Student: The claim is that a self-heated ring obeying y = p/[1 + (d − y)²] loses its hot state at d ≈ p + 1/(4p) and its cold state at d ≈ 3(p/4)^(1/3) when p ≫ 1. A Lorentzian is symmetric, so why should the two edges follow different powers of p? And what do y, d and p stand for?

Lecturer: They come out of four premises. First, a laser of angular frequency ω_L and bus power P drives a single mode of the ring, whose resonance frequency is ω_r. The mode loses energy at the constant rate κ = κₑ + κₐ + κₛ, the parts being coupling to the bus, linear absorption, and scattering that deposits no heat. Second, a temperature rise ΔT lowers the resonance frequency linearly, ω_r = ω₀ − gΔT, with constant g > 0. Third, the ring has one temperature, a heat capacity C and a thermal resistance R to a fixed bath, so its thermal time is τ = RC. Fourth, κτ ≫ 1 and κτ ≫ p, where p is the scaled power defined below; there is no noise, and the scan is slow enough for the temperature to settle at each laser setting.

Student: Those premises contain no Lorentzian yet.

Lecturer: Write the mode field as a·exp(−iω_L t), normalised so that |a|² is the stored energy. The driven mode obeys

da/dt = [i(ω_L − ω_r) − κ/2]a + √(κₑP).

Since κτ ≫ 1 and κτ ≫ p, the field settles before the temperature moves the resonance appreciably, and we set da/dt = 0. Solving for a and taking the squared modulus gives

|a|² = κₑP/[(κ/2)² + (ω_r − ω_L)²].  (1)

This is a Lorentzian of half width κ/2. Linear absorption delivers the heating power κₐ|a|², so the heat balance is

C dΔT/dt = κₐ|a|² − ΔT/R.  (2)

Now measure frequencies in half linewidths. Define the laser detuning d = (ω₀ − ω_L)/(κ/2) and the thermal shift y = gΔT/(κ/2). Positive d puts the laser on the red side of the unheated resonance, and a red-going scan increases d. Then ω_r − ω_L = (κ/2)(d − y). Insert (1) into (2) and multiply by 2gR/κ:

τ dy/dt = −y + p/[1 + (d − y)²],  with p = 8gRκₐκₑP/κ³.  (3)

Setting dy/dt = 0 gives your equation. The parameter p is proportional to the power, and it equals the steady shift, in half linewidths, when the laser sits on the heated resonance. For 0 ≤ y ≤ p, (3) gives |dy/dt| ≤ p/τ, so κτ ≫ p keeps the change of y small during the field's settling time, which is of order 1/κ.

Student: That equation is a cubic in y. Must we solve it to find the edges?

Lecturer: We can parametrise its solutions. Let u = d − y be the detuning of the laser from the heated resonance. In a steady state y = p/(1 + u²), and therefore

d = D(u) = u + p/(1 + u²).  (4)

Each real u gives one steady state, and each steady state has one u. Several states coexist at a given d when D takes that value more than once. The slope that decides this is

D′(u) = 1 − 2pu/(1 + u²)².  (5)

Student: A steady state could be unstable, and then the ring would not stay in it. The shape of a curve does not settle that.

Lecturer: Here the same slope settles it. Hold d fixed and add a small disturbance δy to a steady state, which changes u by −δy. Linearising (3) gives

τ dδy/dt = [−1 + 2pu/(1 + u²)²]δy = −D′(u)δy.  (6)

The −1 is cooling through the thermal resistance, and the second term is the change in absorbed power. A state is stable where D′ > 0 and unstable where D′ < 0. For u ≤ 0, with the laser on the heated resonance or to its blue side, (5) gives D′ ≥ 1, so these states are stable. A stable branch ends at a fold, where D′ passes through zero. By (5) this requires u > 0 and

(1 + u²)² = 2pu.  (7)

Student: That is a quartic. Why should it give two edges, and not four or none?

Lecturer: Read it as p = H(u), with H(u) = (1 + u²)²/(2u). For u > 0 this function diverges at both ends, and its derivative is

H′(u) = (1 + u²)(3u² − 1)/(2u²).

So H falls to a single minimum at u = 1/√3 and then rises. The minimum value is

p_c = 8/(3√3) ≈ 1.54.

For p < p_c there is no fold. For p > p_c there are two, at u₁ < 1/√3 and u₂ > 1/√3. For positive u we can write D′ = 1 − p/H, so D rises up to u₁, falls between u₁ and u₂, and rises again beyond u₂.

Call the stable branch u < u₁ the hot branch; it contains the peak shift y = p at u = 0. Call the stable branch u > u₂ the cold branch; on it y decays to zero as d grows. The hot branch exists for d below the local maximum d_hot = D(u₁), and the cold branch exists for d above the local minimum d_cold = D(u₂). Because D falls between the folds, d_cold < d_hot, and between these values two stable states coexist with an unstable one.

Student: If both are available, what makes the ring choose?

Lecturer: The direction of the scan. Far on the blue side the single steady state lies on the hot branch. With a slow scan and no noise, the ring follows that branch as d increases, until it ends at d_hot. Beyond d_hot one steady state remains, on the cold branch. The right side of (3) is positive below that state and negative above it, so y relaxes to it. On the return the ring follows the cold branch down to d_cold, and the same argument sends it back to the hot branch. Thus d_hot and d_cold are the edges of the hysteresis loop.

At either fold, (7) lets us eliminate p from y = p/(1 + u²) and from (4):

y = (1 + u²)/(2u),  d = 3u/2 + 1/(2u).  (8)

No expansion in p has been made so far.

Student: Then I object to the hot edge. At d = p the laser is on resonance and the heating is as large as it can be. One step further to the red reduces the heating, so the state should collapse at d = p.

Lecturer: At the peak the Lorentzian has zero slope, so a small temperature change does not alter the absorbed power to first order. Equation (6) gives a decay rate of 1/τ there. The laser must move some way down the red flank before the feedback term cancels the cooling term.

To find how far, put ε = 1/(2p), and let O(x) denote a remainder bounded by a constant times x as p → ∞, with κτ ≫ p maintained. Equation (7) becomes

u₁ = ε(1 + u₁²)².  (9)

Since u₁ < 1/√3, this implies u₁ < 16ε/9, so u₁ is of order ε. Then (9) gives u₁ = ε + O(ε³), and inserting this on its right side gives

u₁ = ε + 2ε³ + O(ε⁵),  u₁² = ε² + 4ε⁴ + O(ε⁶).

The shift at this fold follows from the geometric series:

y₁ = p[1 − u₁² + u₁⁴ + O(ε⁶)] = p[1 − ε² − 3ε⁴ + O(ε⁶)].

With pε = 1/2 this is y₁ = p − ε/2 − 3ε³/2 + O(ε⁵). Adding u₁ gives p + ε/2 + ε³/2 + O(ε⁵), that is,

d_hot = p + 1/(4p) + 1/(16p³) + O(p⁻⁵).  (10)

To first order in 1/p, the laser stands 1/(2p) beyond the heated resonance, while the resonance has slipped back by 1/(4p) from its largest shift. The difference is the 1/(4p) in the claim.

Student: For the cold edge I would expect the ring to stay cold until the laser comes within about a linewidth of the unheated resonance. Where does a cube root come from?

Lecturer: From the heating in the tail of the line, which grows with p. Put s = (2p)^(1/3). Equation (7) reads u³(1 + 1/u²)² = s³, so

u₂ = s(1 + 1/u₂²)^(−2/3).  (11)

Since u₂ > 1/√3, the bracket is less than 4, and u₂ lies between s/4^(2/3) and s. It therefore grows in proportion to s, and 1/u₂² = O(s⁻²). Then (11) gives u₂ = s + O(1/s). Inserting this on its right side and using the binomial series gives

u₂ = s − 2/(3s) + O(s⁻³),  1/u₂ = 1/s + O(s⁻³).

By (8), the detuning is 3s/2 − 1/s + 1/(2s) + O(s⁻³). The first term is (3/2)(2p)^(1/3) = 3(p/4)^(1/3), so

d_cold = 3(p/4)^(1/3) − 1/[2(2p)^(1/3)] + O(1/p).  (12)

To leading order the laser is s half linewidths from the heated resonance, and by (8) the resonance has already moved s/2 towards it. These add up to 3s/2.

This also answers your question about symmetry. Both folds have u > 0, so both lie on the red flank and are not mirror images. One is near the peak, where D ≈ u + p − pu² has its maximum at u = ε. The other is in the tail, where D ≈ u + p/u² has its minimum at u = s. Since p is proportional to P, the leading term of the hot edge grows as P and that of the cold edge as P^(1/3).

Student: Those are statements about p → ∞. At a finite p, do I even know on which side of the true edges the two short formulas lie?

Lecturer: You do, for every p > p_c that meets the premise κτ ≫ p. Equation (9) shows that ε < u₁, and D rises on that stretch. Also 1/(1 + u²) > 1 − u² for nonzero u, because (1 + u²)(1 − u²) = 1 − u⁴ < 1. Hence

d_hot > D(ε) > ε + p − pε² = p + 1/(4p).

Equation (11) shows that s > u₂, and D rises beyond u₂. Also 1/(1 + u²) < 1/u². Hence

d_cold < D(s) < s + p/s² = 3(p/4)^(1/3).

The short formulas therefore underestimate the width d_hot − d_cold of the loop. Their errors shrink at different rates. Relative to the leading term, the first omitted term is 1/(16p⁴) in (10) and has magnitude 1/[3(2p)^(2/3)] in (12).

How large must p be before the short formulas can be trusted? The plot compares them, on logarithmic axes, with the exact edges from (7) and (8), which meet at p_c ≈ 1.54 and then separate, with slopes tending to 1 and 1/3, to enclose the region where two stable states coexist. The hot formula merges with its edge almost as soon as the loop opens, while the cold formula lies above its edge and is still too high by 3.7 percent at p = 15.

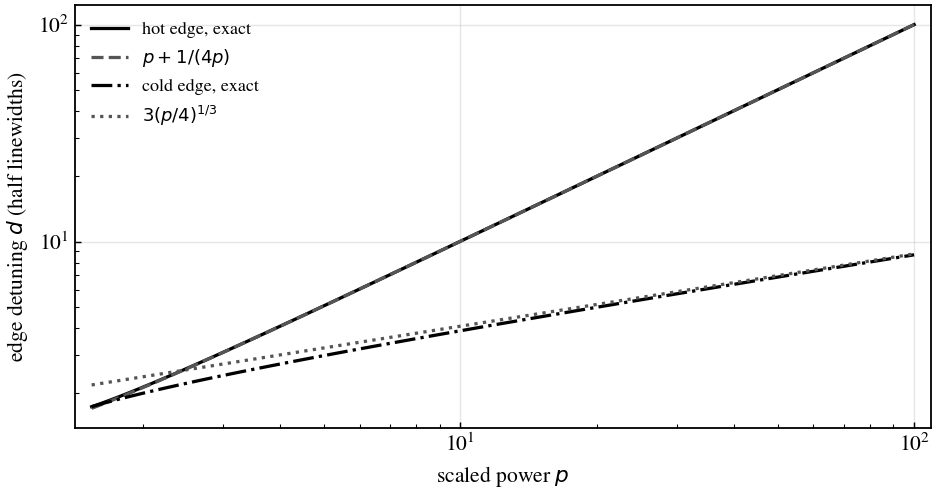

Student: You have shown where each state is lost. I still cannot tell how large the jumps are without solving the cubic.

Lecturer: At a fold two of its roots are already known. Multiplying (4) by 1 + u² gives

u³ − du² + u + p − d = 0,

whose three roots sum to d. At a fold u_f is a double root, so the third root is d − 2u_f. The ring lands on this root, where the shift is

y = d − (d − 2u_f) = 2u_f.  (13)

At the hot edge the shift therefore drops from y₁ ≈ p to 2u₁ ≈ 1/p. At the cold edge it rises from y₂ ≈ s/2 to 2u₂ ≈ 2s, a factor that tends to 4 as p → ∞.

Student: Then try it on an amorphous silicon ring with linear absorption and p = 15. That does not look like infinity to me.

Lecturer: Take a model of such a ring with the following assumed parameters, so that the powers, temperatures and wavelengths we obtain are the model's. The unheated resonance is at λ₀ = 1550 nm, and the loaded quality factor is Q = ω₀/κ = 50000. The loss fractions are κₑ/κ = 0.5 and κₐ/κ = 0.25. The fractional thermal shift is g/ω₀ = 60 ppm/K, the thermal resistance is R = 10 K/mW, and the thermal time is τ = 5000 ns.

These give κτ = 1.2 × 10⁵, which meets both κτ ≫ 1 and κτ ≫ p. By (3), p = 15 requires a bus power of 0.500 mW. One unit of y is a temperature rise of κ/(2g) = 0.167 K. Since ω_L = ω₀[1 − d/(2Q)], the laser wavelength exceeds λ₀ by dλ₀/(2Q) to first order in d/(2Q), so one unit of d is 15.5 pm.

Solving (7) numerically gives u₁ = 0.03341 and u₂ = 2.880, and (8) then gives the edges without any expansion.

The hot edge is d_hot = 15.016685. The short formula p + 1/(4p) gives 15.016667, too low by 1.9 × 10⁻⁵. Adding the term 1/(16p³) gives 15.016685.

The cold edge is d_cold = 4.494. The short formula 3(p/4)^(1/3) gives 4.661, too high by 3.7 percent. Including the second term of (12) gives 4.500, too high by 0.13 percent.

On the red-going scan the model ring thus stays hot until the laser is 232.8 pm to the red of λ₀, where by (13) its temperature rise collapses from 2.50 K to 0.0111 K. On the return it stays cold until the offset is down to 69.7 pm, where the rise jumps from 0.269 K to 0.960 K. The loop is 10.52 half linewidths wide, or 163.1 pm.